# How high does a pop-up ribbon rise, and how much is it strained?

A thin gallium arsenide ribbon is laid on a stretched elastomer and bonded to it along transverse strips, with the pieces in between left unbonded. When the elastomer is released, each unbonded piece is too long for its gap and lifts off as an arch. I would like to find the height of the arch and the largest strain in the ribbon from the thickness, the span and the excess length.

Why should the shape be a cosine rather than a parabola or a circular arc? Does the elastic modulus matter? And how can the ribbon be treated as inextensible when it is compression that makes it buckle?

---

## Answer

For a shallow arch formed by an inextensible ribbon of thickness $h$, clamped at the ends of a span $2b$ and longer than that span by $q$, the height and the peak bending strain are

$$A=\frac{2}{\pi}\sqrt{2bq},\qquad \varepsilon_b=\frac{\pi^2hA}{4b^2}.$$

The least bending energy selects the shape, the length of the ribbon fixes the height, and the curvature gives the strain. Sections 1 to 7 carry out these steps. Sections 8 and 9 remove the premises of inextensibility and shallowness one at a time, which gives the correction that belongs to each.

### 1. Geometry and premises

Take one unbonded piece. The coordinate $x$ runs along the released substrate, and the two feet of the arch are at $x=\pm b$. The *midline* is the curve halfway through the thickness, and $w(x)$ is its upward displacement from the position it would have if the ribbon lay flat. The stress-free length of the piece is $2b+q$, with $q>0$. The height $A$ is the largest value of $w$, measured from foot to crest. A prime means $d/dx$. Tensile strain is positive, and forces, moments and energies are per unit width of ribbon.

The premises are these.

1. **Linear elasticity.** The ribbon is uniform, and its longitudinal stress is a constant modulus $Y$ times its longitudinal strain.
2. **Thin-beam kinematics.** The ribbon bends in the vertical plane without twisting. Cross-sections keep their thickness and stay plane and normal to the midline, and $h$ is small compared with the radius of curvature.
3. **Clamped feet.** The bonded strips do not peel, slide or tilt, and their spacing is prescribed, so that
$$w(\pm b)=0,\qquad w'(\pm b)=0. \tag{1}$$
4. **Free span.** No weight, pressure or adhesion acts between the feet. The substrate excludes $w<0$, and the ribbon takes the allowed shape of least elastic energy.
5. **Inextensible midline.** The midline keeps its length $2b+q$.
6. **Shallow arch.** The slope satisfies $w'^2\ll1$, and each quantity is kept to its lowest non-vanishing order in the slope.

### 2. Strain and energy of a bent ribbon

Let $s$ be the arc length along the midline and $\theta$ the angle of its tangent above the horizontal. The curvature $\kappa=d\theta/ds$ is positive where the ribbon is concave upward.

Two cross-sections a distance $ds$ apart are inclined to each other by $d\theta=\kappa\,ds$. By premise 2, a fibre at a distance $z$ from the midline, with $z$ positive toward the upper face, has between these sections the length $ds-z\,d\theta=(1-z\kappa)\,ds$. By premise 5 its stress-free length is $ds$. Its strain is therefore

$$\varepsilon=-z\kappa,\qquad -\frac h2\le z\le\frac h2. \tag{2}$$

The elastic energy per unit volume is $Y\varepsilon^2/2$. Integration through the thickness gives the energy per unit length of ribbon,

$$\int_{-h/2}^{h/2}\frac12Yz^2\kappa^2\,dz=\frac12B\kappa^2,\qquad B=\frac{Yh^3}{12}, \tag{3}$$

where $B$ is the bending stiffness. The same stresses have the moment $M=-\int Y\varepsilon\,z\,dz=B\kappa$ about the midline.

For a curve $w(x)$ one has $ds=\sqrt{1+w'^2}\,dx$ and $\kappa=w''/(1+w'^2)^{3/2}$. Premise 6 reduces the curvature to $w''$ and the total bending energy to

$$U=\frac B2\int_{-b}^{b}w''^2\,dx. \tag{4}$$

### 3. The length constraint

The midline has length $2b+q$ and its projection on the substrate has length $2b$. Their difference is

$$q=\int_{-b}^{b}\left(\sqrt{1+w'^2}-1\right)dx.$$

The expansion $\sqrt{1+w'^2}=1+w'^2/2+\dots$ shows that the lowest non-vanishing order is quadratic in the slope:

$$q=\frac12\int_{-b}^{b}w'^2\,dx. \tag{5}$$

The task is now to minimise (4) subject to (1) and (5). The stiffness $B$ multiplies the whole energy and is absent from both constraints. Changing $Y$ therefore rescales the energy of every competing shape by the same factor and leaves the minimising shape unchanged. Under the stated premises, neither the height nor the strain can depend on the modulus.

### 4. The shape of least energy

Work with the slope $p(x)=w'(x)$. The clamping conditions (1) give

$$p(-b)=p(b)=0,\qquad \int_{-b}^{b}p\,dx=w(b)-w(-b)=0.$$

Expand $p$ in a Fourier series of period $2b$. The constant term is the mean of $p$, which has just been shown to vanish, so

$$p(x)=\sum_{n=1}^{\infty}\left(\alpha_n\cos\frac{n\pi x}{b}+\beta_n\sin\frac{n\pi x}{b}\right).$$

For a shape of finite bending energy, $p'=w''$ is square-integrable. Its Fourier coefficients follow by integration by parts, in which the boundary terms drop out because $p(\pm b)=0$. The series for $p'$ is thus the term-by-term derivative of the series for $p$. Each sine and cosine has the square integral $b$ over the span, and Parseval's theorem turns (5) and (4) into

$$q=\frac b2\sum_{n=1}^{\infty}\left(\alpha_n^2+\beta_n^2\right),\qquad U=\frac{\pi^2B}{2b}\sum_{n=1}^{\infty}n^2\left(\alpha_n^2+\beta_n^2\right).$$

Multiply the first sum by $\pi^2B/b^2$ and subtract it from the second:

$$U-\frac{\pi^2B}{b^2}\,q=\frac{\pi^2B}{2b}\sum_{n=2}^{\infty}(n^2-1)\left(\alpha_n^2+\beta_n^2\right)\ge0. \tag{6}$$

Every term on the right is non-negative. For a given $q$, the energy reaches its lower bound

$$U_{\min}=\frac{\pi^2Bq}{b^2} \tag{7}$$

when all coefficients with $n\ge2$ vanish, and exceeds it otherwise. The reason is visible in the two sums: harmonic $n$ costs $n^2$ times as much energy as the first harmonic for the same stored length.

With the first harmonic alone, $p(b)=-\alpha_1$, so clamping requires $\alpha_1=0$. What remains is $p=\beta_1\sin(\pi x/b)$. Integration from the left foot, where $w=0$, gives

$$w(x)=-\frac{\beta_1b}{\pi}\left(1+\cos\frac{\pi x}{b}\right).$$

The two signs of $\beta_1$ have the same energy, and the substrate excludes the downward one. The upward one satisfies $w\ge0$ everywhere, so it is also the minimum in the presence of the substrate. Its crest is at $x=0$, with height $A=-2\beta_1b/\pi$, and therefore

$$w(x)=\frac A2\left(1+\cos\frac{\pi x}{b}\right). \tag{8}$$

A parabola or a circular arc through the two feet meets the substrate at a finite angle and violates (1). The quartic $w\propto(1-x^2/b^2)^2$ does satisfy (1), but inserting it into (4) and (5) gives $U=\frac{21}{2}\,Bq/b^2$. This is 1.06 times the minimum (7), in agreement with the inequality (6).

### 5. The height

The slope of the arch (8) is

$$w'=-\frac{\pi A}{2b}\sin\frac{\pi x}{b}. \tag{9}$$

Since $\int_{-b}^{b}\sin^2(\pi x/b)\,dx=b$, the constraint (5) becomes

$$q=\frac12\left(\frac{\pi A}{2b}\right)^2b=\frac{\pi^2A^2}{8b}.$$

The positive root is

$$\boxed{A=\frac{2}{\pi}\sqrt{2bq}} \tag{10}$$

The square root arises because the stored length is quadratic in the slope. At a fixed span, doubling the height takes four times the excess length. The thickness does not appear in (10), for it entered the minimisation through the common factor $B$.

### 6. The peak bending strain

Differentiating (9) gives the curvature,

$$\kappa=w''=-\frac{\pi^2A}{2b^2}\cos\frac{\pi x}{b},$$

and (2) then gives the strain at every point of the ribbon:

$$\varepsilon(x,z)=\frac{\pi^2Az}{2b^2}\cos\frac{\pi x}{b}. \tag{11}$$

Its magnitude is greatest where $|z|=h/2$ and the cosine is $\pm1$, that is, on the faces at the crest and at the two feet. The peak value is

$$\boxed{\varepsilon_b=\frac{\pi^2hA}{4b^2}} \tag{12}$$

The signs follow from (11). At the crest the upper face is stretched and the lower face is compressed. At the feet the cosine is $-1$, so the lower face is stretched and the upper face is compressed by the same amount. The bending strain passes through zero at the inflection points $x=\pm b/2$, where the slope is steepest. The peak tension thus occurs at three places: on top of the crest and under each foot.

Substituting (10) into (12) eliminates the height:

$$\varepsilon_b=\pi h\sqrt{\frac{q}{2b^3}}. \tag{13}$$

### 7. The results in terms of the prestrain

One more premise connects $q$ to the elastomer. Let the unbonded gap have length $2b$ on the relaxed elastomer, and let the prestrain $\varepsilon_p$ be the elongation divided by this relaxed length. The ribbon is bonded free of stress while the gap is stretched to $2b(1+\varepsilon_p)$, and on release the gap is taken to return fully to $2b$. Then

$$q=2b\,\varepsilon_p,$$

and (10), (13) and (9) become

$$A=\frac{4b}{\pi}\sqrt{\varepsilon_p},\qquad \varepsilon_b=\frac{\pi h}{b}\sqrt{\varepsilon_p},\qquad |w'|_{\max}=2\sqrt{\varepsilon_p}. \tag{14}$$

The steepest slope depends on the prestrain alone. Arches of different spans on the same substrate are therefore geometrically similar, and premise 6 amounts to $4\varepsilon_p\ll1$.

Combining the first two relations in (14) gives

$$\frac{\varepsilon_b}{\varepsilon_p}=\frac{4h}{A}. \tag{15}$$

The ribbon is strained less than the elastomer was whenever the arch is more than four thicknesses high. If the bending strain is to stay at or below an allowed value $\varepsilon_a$, the second relation in (14) sets a least span:

$$2b\ge\frac{2\pi h\sqrt{\varepsilon_p}}{\varepsilon_a}. \tag{16}$$

### 8. The thrust and the compression of the midline

The arch does carry a compressive force. Because the span is unloaded, the internal force is the same vector at every cross-section. The mirror symmetry of the arch about its crest makes the vertical component vanish, which leaves a horizontal thrust $P$, counted positive in compression. On an element whose ends differ in height by $dw$, the thrust exerts a couple that the change in bending moment has to balance: $dM=-P\,dw$. With $M=B\kappa$ this integrates to

$$B\kappa+Pw=\text{constant}. \tag{17}$$

For the shape (8), the terms in $\cos(\pi x/b)$ cancel if

$$P=\frac{\pi^2B}{b^2}. \tag{18}$$

In the shallow theory the thrust is thus independent of the excess length.

To find what this force does to the midline, drop premise 5 and keep premise 6. Let

$$g=\frac12\int_{-b}^{b}w'^2\,dx$$

be the length stored in the arch, which may now differ from $q$. The remainder $q-g$ is taken up by compression. To lowest order in the slope the axial force is the same everywhere, so the compressive strain of the midline is uniform. To lowest order in $q/b$ it equals $(q-g)/(2b)$.

This uniform strain adds to the bending strain (2). The cross term in the energy is odd in $z$ and vanishes on integration through the thickness, so the two energies add. For a given $g$, Section 4 shows that the cosine has the least bending energy, namely $\pi^2Bg/b^2$. The total is

$$U_{\rm tot}(g)=\frac{Yh}{4b}(q-g)^2+\frac{\pi^2B}{b^2}\,g,\qquad g\ge0.$$

This is an upward-opening parabola in $g$. Its derivative vanishes when $Yh(q-g)/(2b)=\pi^2B/b^2$, which with (3) gives

$$g=q-q_c,\qquad q_c=\frac{\pi^2h^2}{6b}. \tag{19}$$

For $q\le q_c$ the minimum over $g\ge0$ lies at $g=0$, and the ribbon stays flat. For $q>q_c$ it buckles, and the compressive strain of the midline stays at

$$\varepsilon_c=\frac{q_c}{2b}=\frac{\pi^2h^2}{12b^2}=\frac{P}{Yh}. \tag{20}$$

Beyond the threshold, all further excess length goes into the arch. Replacing $q$ by $q-q_c$ in (10) gives the height of the extensible ribbon,

$$A_{\rm ext}=\frac2\pi\sqrt{2b(q-q_c)}=\sqrt{A^2-\frac{4}{3}h^2}, \tag{21}$$

where $A$ still denotes the value (10). To first order in $h^2/A^2$, extensibility lowers the height by the fraction $\frac{2}{3}(h/A)^2$. It lowers the bending strain by the same fraction, since that strain is proportional to the height. Dividing (20) by (12) gives

$$\frac{\varepsilon_c}{\varepsilon_b}=\frac{1}{3}\,\frac{h}{A}. \tag{22}$$

Both effects vanish as $h/A\to0$. This is the meaning of inextensibility here: the thrust is finite, but the length it removes from the midline is the small fraction $q_c/q=\frac{4}{3}(h/A)^2$ of the excess length.

### 9. The correction for finite slope

Now restore premise 5 and drop premise 6. The moment balance (17) made no use of small slopes. Differentiate it along the arc, with $\kappa=d\theta/ds$ and $dw/ds=\sin\theta$:

$$\frac{d^2\theta}{ds^2}+\lambda^2\sin\theta=0,\qquad \lambda^2=\frac PB.$$

Take the symmetric single arch that continues the cosine to larger heights. Its tangent angle rises from zero at the left foot to a maximum $\theta_m$, falls through zero at the crest to $-\theta_m$, and returns to zero at the right foot. Multiplying the equation by $d\theta/ds$ and integrating once gives

$$\left(\frac{d\theta}{ds}\right)^2=2\lambda^2(\cos\theta-\cos\theta_m)=4\lambda^2\left(m-\sin^2\frac\theta2\right), \tag{23}$$

with $m=\sin^2(\theta_m/2)$. The right side depends on $|\theta|$ alone, so the arch consists of four quarters of equal length and equal horizontal extent.

On the first quarter substitute $\sin(\theta/2)=\sqrt m\,\sin\varphi$, with $\varphi$ running from $0$ to $\pi/2$. Then $d\theta/ds=2\lambda\sqrt m\cos\varphi$. With the abbreviation $\Delta=\sqrt{1-m\sin^2\varphi}$,

$$ds=\frac{d\varphi}{\lambda\Delta},\qquad \cos\theta=2\Delta^2-1,\qquad \sin\theta=2\sqrt m\,\Delta\sin\varphi.$$

Define the complete elliptic integrals of parameter $m$ by $K=\int_0^{\pi/2}d\varphi/\Delta$ and $E=\int_0^{\pi/2}\Delta\,d\varphi$. The length is $\int ds$ over four quarters, the span is $\int\cos\theta\,ds$ over four quarters, and the height $A_f$ at finite slope is $\int\sin\theta\,ds$ over two:

$$2b+q=\frac{4K}{\lambda},\qquad 2b=\frac{4(2E-K)}{\lambda},\qquad A_f=\frac{4\sqrt m}{\lambda}.$$

By (23) the curvature has its largest magnitude, $2\lambda\sqrt m$, where $\theta=0$, again at the crest and the feet. The peak strain is therefore $\varepsilon_f=h\lambda\sqrt m$. Eliminating $\lambda$ by means of the span gives

$$\varepsilon_p=\frac{2(K-E)}{2E-K},\qquad A_f=\frac{2b\sqrt m}{2E-K},\qquad \varepsilon_f=\frac{2h\sqrt m}{b}\,(2E-K). \tag{24}$$

The first relation fixes $m$ for a given prestrain, and the other two then give the height and the strain.

For small $m$, binomial expansion of the integrands gives

$$K=\frac\pi2\left(1+\frac m4+\frac{9}{64}m^2+\dots\right),\qquad E=\frac\pi2\left(1-\frac m4-\frac{3}{64}m^2-\dots\right).$$

It follows that $2E-K=(\pi/2)(1-\frac{3}{4}m+\dots)$ and $\varepsilon_p=m+\frac{9}{8}m^2+\dots$. Inverting the latter series gives $\sqrt m=\sqrt{\varepsilon_p}\,(1-9\varepsilon_p/16+\dots)$. Insert these into (24) and divide by the shallow results (14):

$$\frac{A_f}{A}=1+\frac{3}{16}\varepsilon_p+O(\varepsilon_p^2),\qquad \frac{\varepsilon_f}{\varepsilon_b}=1-\frac{21}{16}\varepsilon_p+O(\varepsilon_p^2). \tag{25}$$

Equations (10) and (12) are recovered as $\varepsilon_p\to0$. To first order they understate the height and overstate the strain, and the relative correction to the strain is seven times that to the height.

Together, Sections 8 and 9 express premises 5 and 6 as a window of prestrain,

$$\frac{\pi^2h^2}{12b^2}\ll\varepsilon_p\ll\frac14,$$

within which (10) and (12) hold for a ribbon that obeys premises 1 to 4.

### 10. Numerical illustration

Consider a model of a gallium arsenide ribbon on a prestrained elastomer. Its assumed parameters are a thickness of 250 nm, a relaxed unbonded span of 200 µm, a prestrain of 5% and an allowed bending strain of 0.5%. The numbers below belong to this model. No elastic constant is needed, because $Y$ has cancelled from every height and strain.

The half-span is 100 µm and the excess length is $q=2b\varepsilon_p$ = 10 µm. Equation (10) gives a height of 28.5 µm, or 114 ribbon thicknesses. Equation (12) gives a peak bending strain of 0.176%, which is smaller than the prestrain by a factor of 28.5, as (15) requires.

For the extensible ribbon, (19) puts the buckling threshold at an excess length of 1.03 nm. By (20) the compressive strain of the midline is 5.14 × 10⁻⁶, which is 0.293% of the bending strain. By (21) the height is lowered by the fraction 5.1 × 10⁻⁵.

The steepest slope in the shallow theory is 0.447. Solving the first relation in (24) gives $m$ = 0.0473, and the two treatments compare as follows.

| Treatment | Height (µm) | Peak bending strain (%) |
|---|---|---|
| Shallow cosine, (10) and (12) | 28.5 | 0.176 |
| Finite slope, (24) | 28.7 | 0.165 |

Finite slope raises the height by 0.93% and lowers the strain by 6.2%. The first-order terms in (25) give 0.94% and 6.6% for these changes. In this model the corrections for finite slope are larger than those for extensibility.

Removing premises 5 and 6 one at a time gave a window of prestrain, which the figure shows by dividing the results (21) and (24) by the shallow, inextensible ones, at a thickness of 250 nm and a span of 200 µm. At the lower end, extensibility takes the height and the bending strain to zero at the buckling threshold, a prestrain of 5.14 × 10⁻⁴%, while at the upper end finite slope lowers the strain much more than it raises the height. In between, all the ratios stay close to one, and (10) and (12) hold.

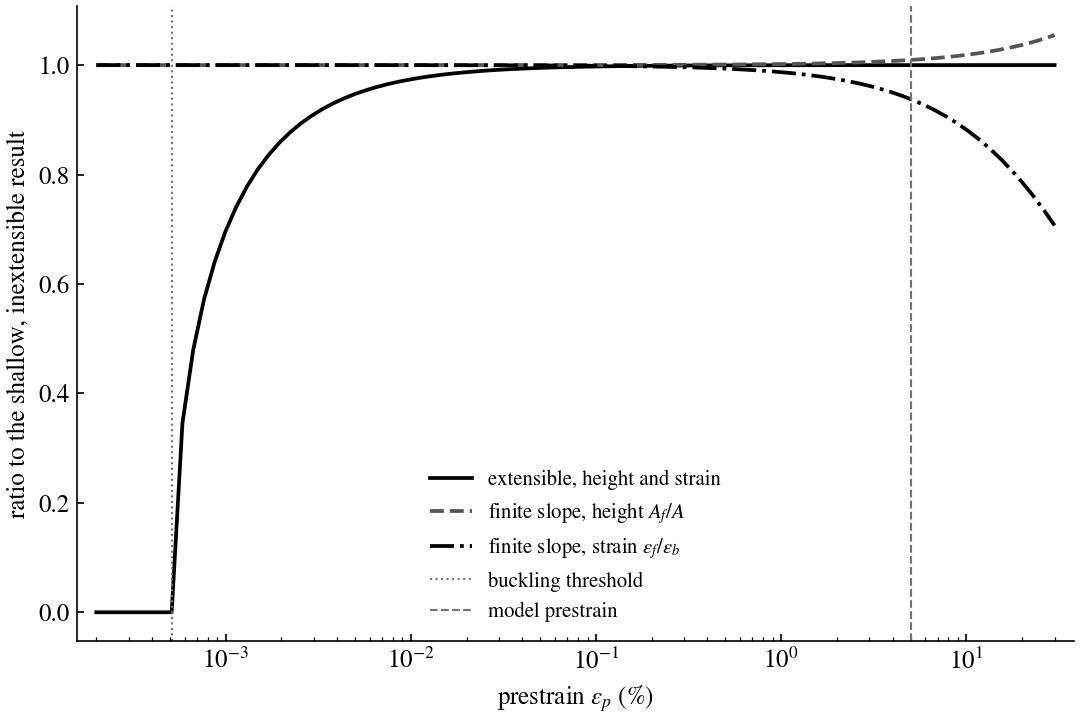

Both strains in the table lie below the allowed value. By (16), at the same thickness and prestrain the span can be shortened to 70.2 µm before the shallow-arch strain reaches 0.5%, and the arch is then 10 µm high.